Question: Where does the 1/r² in an ion-track profile come from?

A xenon ion goes straight down through a nanosheet stack. In my model the secondary electrons leave the track sideways, their spectrum is C/E², and their range is proportional to their energy. I am told that the deposited energy density outside the core is

u(r) = C (1 − r/R) / (2π r²),

where R is the range of the fastest secondary. How is this derived? Is there a second, independent way to get it, and what does each way assume?

Answer

The formula follows from your premises. Route A below balances the energy that flows outward through cylinders around the track. Route B adds up whole electron paths and recovers the profile from its moments.

Setup and conventions

The ion travels along z, normal to the sheets, and r is the distance from its path. Each layer of the stack is taken as laterally uniform. Per unit track length, the mean number of secondaries with starting energy between E and E + dE is

(C/E²) dE, for E₀ ≤ E ≤ Eₘ.

C is therefore an energy per length, and it is held constant through the layer.

The electrons start on the axis and move radially outward in straight lines, with all directions around the axis equally likely. They slow down continuously and leave their energy where they lose it. An electron of energy E has range kE, and this law also applies to the energy it has left at any later point of its path. Define

R = kEₘ (range of the fastest secondary),
r₀ = kE₀ (range of the slowest secondary).

The core is the region r < r₀. Let u(r) be the mean deposited energy per volume, and let g(r) = 2πr u(r) be the mean deposited energy per track length and per radial distance.

Sideways ejection keeps each electron at the height where it was released. Each layer can thus be treated separately, with its own C and k.

Route A: energy balance on cylinders

Step 1. Take a radius r between r₀ and R. An electron that started with energy E has the range kE − r left when it gets there, so it still carries the energy E − r/k. Electrons with E < r/k have already stopped.

Step 2. Add up the energy carried outward through the cylinder of radius r, per unit track length:

P(r) = ∫ (E − r/k) (C/E²) dE, from E = r/k to E = Eₘ
= C [ln E + r/(kE)], taken between the same limits
= C [ln(R/r) + r/R − 1].

Step 3. Consider the shell between r and r + dr. No electron leaves it through its top or bottom, because all of them move sideways. The energy that enters at r and does not leave at r + dr is deposited in the shell:

P(r) − P(r + dr) = 2πr u(r) dr.

Step 4. Differentiate:

−dP/dr = C (1/r − 1/R),

u(r) = C (1/r − 1/R) / (2πr) = C (1 − r/R) / (2π r²).

One factor 1/r comes from the falling energy flow, the other from the growing circumference of the shell.

Route B: whole paths and moments

This route fixes no radius at the start. It follows each electron from the axis to its end point.

Step 1. Range is proportional to energy, so losing the energy dE takes the path length k dE. Each electron therefore deposits energy at the constant rate 1/k per unit length, from r = 0 to r = kE.

Step 2. Weight the deposit with rˢ, where s = 1, 2, 3, … One electron contributes

(1/k) ∫ rˢ dr, from 0 to kE, = kˢ Eˢ⁺¹ / (s + 1).

Step 3. Sum over the spectrum. This gives the moments of g:

M(s) = ∫ rˢ g(r) dr, from 0 to R
= [C kˢ/(s + 1)] ∫ Eˢ⁻¹ dE, from E₀ to Eₘ
= C (Rˢ − r₀ˢ) / [s(s + 1)].

Step 4. Turn the moments back into a profile. Since 1/[s(s + 1)] = 1/s − 1/(s + 1), any length a satisfies

aˢ/[s(s + 1)] = ∫ rˢ (1/r − 1/a) dr, from 0 to a.

Use this once with a = R and once with a = r₀:

M(s) = C ∫ rˢ (1/r − 1/R) dr, from 0 to R,
minus C ∫ rˢ (1/r − 1/r₀) dr, from 0 to r₀.

Step 5. The function r g(r) is non-negative, has a finite integral and lives on the bounded interval from 0 to R. By the uniqueness theorem for the Hausdorff moment problem, its moments determine it. The profile can be read off:

g(r) = C (1/r − 1/R) for r₀ < r < R,
g(r) = C (1/r₀ − 1/R) for r < r₀.

Dividing the first line by 2πr gives

u(r) = C (1 − r/R) / (2π r²)

outside the core, as in Route A. The second line adds the core profile of this model, where u varies as 1/r.

Energy check: integrating g over both regions gives C ln(R/r₀). The secondaries start with ∫ E (C/E²) dE = C ln(Eₘ/E₀) per track length, which is the same amount because R/r₀ = Eₘ/E₀.

What the formula says

The density differs from the pure inverse-square law C/(2πr²) by the relative amount r/R. The logarithmic slope is

d ln u / d ln r = −2 − r/(R − r),

so the profile approaches 1/r² for r much smaller than R, steepens further out and reaches zero at r = R.

In a layer of thickness t, the energy left between two radii r₁ < r₂ outside the core is

W = t [P(r₁) − P(r₂)] = t C [ln(r₂/r₁) − (r₂ − r₁)/R].

Numbers for a model layer

Assume C = 1000 eV/nm, k = 0.1 nm/eV, E₀ = 20 eV and Eₘ = 20000 eV. These are round model parameters, and the results below belong to the model. They give r₀ = 2 nm and R = 2000 nm. The density is then

r = 10 nm: u = 1.58 eV/nm³
r = 100 nm: u = 0.0151 eV/nm³
r = 1000 nm: u = 7.96 × 10⁻⁵ eV/nm³

At the first radius the term r/R lowers the pure inverse-square value by 0.500 %, at the last by 50 %.

Outside the core, the density first follows the pure inverse-square law and then falls steeply below it as r approaches R; inside the core, it rises more slowly towards the axis, as 1/r. The plot shows u(r) from both regions together with C/(2πr²), for fixed C = 1000 eV/nm, k = 0.1 nm/eV, E₀ = 20 eV and Eₘ = 20000 eV.

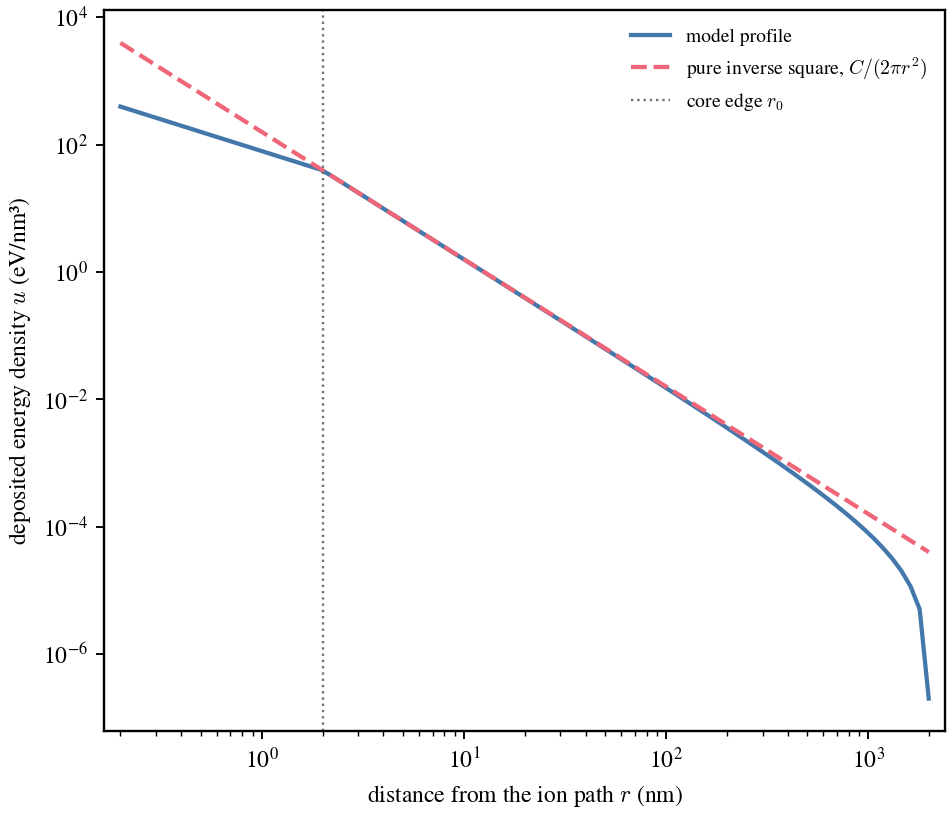

For the generated charge, assume also that each electron–hole pair takes a fixed mean energy of 4 eV. The pair density has the same radial shape as u, and at r = 10 nm it is 3.96 × 10²⁰ cm⁻³ before any carrier moves or recombines. A layer with an assumed thickness of 5 nm receives W = 5440 eV between r = 10 nm and r = 30 nm, which makes 1360 pairs on average.

What each route assumes

Both routes use the premises of the setup: sideways ejection from the axis, straight paths, a laterally uniform layer, continuous slowing down, range proportional to energy, and local deposition. They use them differently.

Route A
– It needs the energy an electron has left at r, plus energy conservation in a thin shell. It does not use the loss rate along a path.
– To find u at a radius r, it needs the C/E² spectrum only from r/k up to Eₘ. Slower electrons never reach r, so their spectrum has no effect there.
– It needs P(r) to be differentiable, which the explicit result of Step 2 shows.

Route B
– It needs the constant loss rate 1/k along the whole path. It does not use the energy flow through a cylinder.
– It needs the C/E² spectrum over the full interval from E₀ to Eₘ, because every moment contains all the electrons. In return it gives the core profile too.
– It needs a finite R, so that the moments exist and the uniqueness theorem for a bounded interval applies.

The remaining energy in Route A and the constant loss rate in Route B both follow from the linear range law. If that law is replaced, both derivations have to be redone from their first step.